## How should I bias a trench edge when its error bends the "wrong" way through focus?

**Question.** I am correcting a semi-dense trench for a dry ArF exposure in positive-tone resist. Through focus, the position error of each trench edge follows

$$e(z)=e_0+bz^2,\qquad |z|\le Z,$$

with $Z$ = 100 nm. The mask correction lets me choose $e_0$. On another, wider trench $b$ is positive, but here it is negative. If I correct at best focus, $e_0=0$, every defocused edge is off to the same side. Which $e_0$ makes the worst error least? Does the answer change if I want the least mean-square error instead? And which way does the mask edge move?

---

## Answer

Aim for $e_0=-bZ^2/2$ to minimise the worst error, and for $e_0=-bZ^2/3$ to minimise the mean square when focus is uniformly distributed. With $b<0$ both values are positive, so the trench should print too wide at best focus. The five problems below derive this and put numbers on your trench.

**Conventions.** The defocus $z$ is measured from best focus. An edge error is positive when the edge lies outside its target, so that the trench is too wide. Both edges behave as mirror images, so the width error is $2e$. I take $b\neq0$ and, in Problems 1 to 3, $b$ independent of $e_0$.

### Problem 1: the worst error for a given bias

Find $W(e_0)=\max_{|z|\le Z}|e_0+bz^2|$ for either sign of $b$.

**Solution.** As $z^2$ runs from 0 to $Z^2$, the error covers the interval between $u=e_0$ and $v=e_0+bZ^2$. The absolute value is a convex function, so its maximum on an interval lies at an end:

$$W=\max(|u|,|v|).$$

The two numbers $|u+v|$ and $|u-v|$ are, in some order, $|u|+|v|$ and $\big||u|-|v|\big|$. Their sum is therefore twice the larger of $|u|$ and $|v|$, which gives

$$W=\frac{|u+v|}{2}+\frac{|u-v|}{2}
=\left|e_0+\frac{bZ^2}{2}\right|+\frac{|b|Z^2}{2}.$$

### Problem 2: the minimax bias

Minimise $W$ and compare the result with correction at best focus.

**Solution.** The second term of $W$ does not contain $e_0$. The first is non-negative and vanishes at one point:

$$\boxed{e_0=-\frac{bZ^2}{2}},\qquad W_{\min}=\frac{|b|Z^2}{2}.$$

Correction at best focus has $e_0=0$ and $W(0)=|b|Z^2$, so the minimax bias halves the worst error. The errors at best focus and at $|z|=Z$ are then equal in size and opposite in sign.

Reversing the sign of $b$ reverses the bias and leaves $W_{\min}$ unchanged. For $b>0$ the trench must be too narrow at best focus; for $b<0$ it must be too wide.

### Problem 3: the least-squares bias

Let $z$ be uniformly distributed over $[-Z,Z]$. Which $e_0$ minimises the mean-square error, and what worst error comes with it?

**Solution.** The averages needed are $\langle z^2\rangle=Z^2/3$ and $\langle z^4\rangle=Z^4/5$. Hence

$$\langle e^2\rangle=e_0^2+\frac{2e_0bZ^2}{3}+\frac{b^2Z^4}{5}
=\left(e_0+\frac{bZ^2}{3}\right)^2+\frac{4b^2Z^4}{45}.$$

The minimum is at

$$\boxed{e_0=-\frac{bZ^2}{3}},\qquad e_{\rm rms}=\frac{2|b|Z^2}{3\sqrt5}.$$

This choice makes the mean error zero. Its rms error is two thirds of the value $|b|Z^2/\sqrt5$ found at $e_0=0$. By Problem 1 its worst error is

$$W=\frac{|b|Z^2}{6}+\frac{|b|Z^2}{2}=\frac{2|b|Z^2}{3},$$

which is 4/3 of the minimax value. The two criteria differ because the mean square weights the whole focus range, while the minimax criterion depends on the two extreme errors.

### Problem 4: where the sign of $b$ comes from

Consider trenches of pitch $p$ centred on $x=0$ and its repeats. Two mutually incoherent source points send direct beams to the wafer at sines $+s$ and $-s$. For each point, the lens passes the direct beam and the one first order on the other side of it, at sine $\mp(\lambda/p-s)$. Their amplitudes $A_0,A_1>0$ are the same for both points. The light is polarised along the trench, the lens has no aberrations, and the resist edge follows a fixed threshold of the image in air. Find $b$.

**Solution.** Let $k=2\pi/p$ and

$$g=\frac{2\pi}{\lambda}\left[\sqrt{1-\left(\frac{\lambda}{p}-s\right)^2}-\sqrt{1-s^2}\right].$$

The two beams from one source point acquire a phase difference $kx-gz$, and those from its mirror image acquire $kx+gz$, up to an overall sign. Polarisation along the trench makes the fields parallel, so they add as scalars. Averaging the two intensities gives

$$I(x,z)=A_0^2+A_1^2+2A_0A_1\cos(kx)\cos(gz).$$

At the threshold, the product $\cos(kx)\cos(gz)$ is constant. If the right-hand edge is at $x_b$ at best focus, with $0<kx_b<\pi$, then

$$\cos\big(kx(z)\big)=\frac{\cos(kx_b)}{\cos(gz)}.$$

This holds for $|gz|<\pi/2$ as long as the right side stays between $-1$ and 1. Now write $x(z)=x_b+\delta$ and expand both sides to order $z^2$:

$$\cos(kx_b)-k\delta\sin(kx_b)=\cos(kx_b)\left(1+\frac{g^2z^2}{2}\right).$$

Therefore $\delta=bz^2$, with

$$b=-\frac{g^2}{2k}\cot(kx_b).$$

For $g\neq0$, a trench narrower than half the pitch has $kx_b<\pi/2$ and $b<0$. One wider than half the pitch has $b>0$. That is how two trenches in this model can bend in opposite directions.

The coefficient depends on $x_b$, and so on the bias. But the bias is itself of order $Z^2$, so evaluating $b$ at the target edge changes the error by order $Z^4$, the order already dropped.

### Problem 5: your dry ArF trench

Apply the results over $\pm$100 nm of defocus. The following parameters are assumed, so the results belong to this model trench:

- wavelength $\lambda$ = 193 nm and numerical aperture 0.85;
- direct-beam sine $s$ = 0.6;
- pitch $p$ = 240 nm and target width $w$ = 80 nm;
- an edge gain $G$ = 1.5, the outward shift of the printed edge at best focus per outward shift of the mask edge, both in wafer dimensions and taken as linear.

**Solution.** First check the orders. The first order that is used has a sine of magnitude 0.204, and it passes together with the direct beam. The nearest other orders would need sines of magnitude 1.40 and 1.01. Both exceed the numerical aperture, so Problem 4 applies.

With the edge target at $w/2$, the formulas give

- $g$ = 0.00583 nm⁻¹,
- $b$ = −3.74 × 10⁻⁴ nm⁻¹,
- $bZ^2$ = −3.74 nm.

The three choices compare as follows, with all entries in nm per edge:

| Choice | $e_0$ | $e(\pm Z)$ | Worst error | Rms error |
|---|---:|---:|---:|---:|
| Best focus | 0 | −3.74 | 3.74 | 1.67 |
| Least squares | 1.25 | −2.49 | 2.49 | 1.12 |
| Minimax | 1.87 | −1.87 | 1.87 | 1.28 |

For the least worst error, make each edge print 1.87 nm **outside** its target at best focus. The trench is then 83.7 nm wide at best focus and 76.3 nm wide at either end of the focus range. Starting from a mask that prints on target at best focus, move each mask edge outward by $e_0/G$ = 1.25 nm in wafer dimensions.

How much does each criterion lose when the bias is chosen for the other? The worst and rms errors of the parabola are plotted against $e_0$, with $Z$ = 100 nm and $b$ = −3.74 × 10⁻⁴ nm⁻¹ held fixed. Going from the least-squares bias to the minimax bias lowers the worst error from 2.49 to 1.87 nm, while the rms error rises only from 1.12 to 1.28 nm.

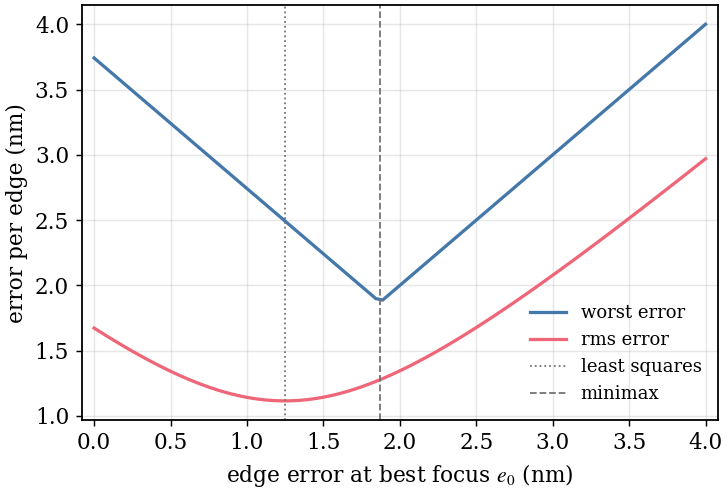

**Check against the full cosine image.** The table uses the parabola. The edge equation of Problem 4 also gives the minimax bias without that expansion. Let $\theta=\pi w/p$, which is $k$ times the target edge position. A larger $e_0$ raises the error at best focus and also the error at $|z|=Z$. For this narrow trench the edge moves inward with defocus, so the worst error is least when the two errors are $+E$ and $-E$:

$$\cos(\theta+kE)=\cos(\theta-kE)\cos(gZ).$$

Expanding the cosines of the sum and difference, then collecting terms, gives

$$\tan(kE)=\cot\theta\;\frac{1-\cos(gZ)}{1+\cos(gZ)}=\cot\theta\,\tan^2\frac{gZ}{2}.$$

For small $gZ$ this becomes $E=g^2Z^2\cot\theta/(4k)=-bZ^2/2$, the result of Problem 2. For the present trench the full expression gives $E$ = 1.98 nm, against 1.87 nm from the parabola.

In the full image, correction at best focus leaves a worst error of 4.52 nm. The parabolic minimax bias lowers it to 2.12 nm, and the bias $E$ lowers it further to 1.98 nm. The direction of the correction is the same in both calculations: with $b<0$, open the trench.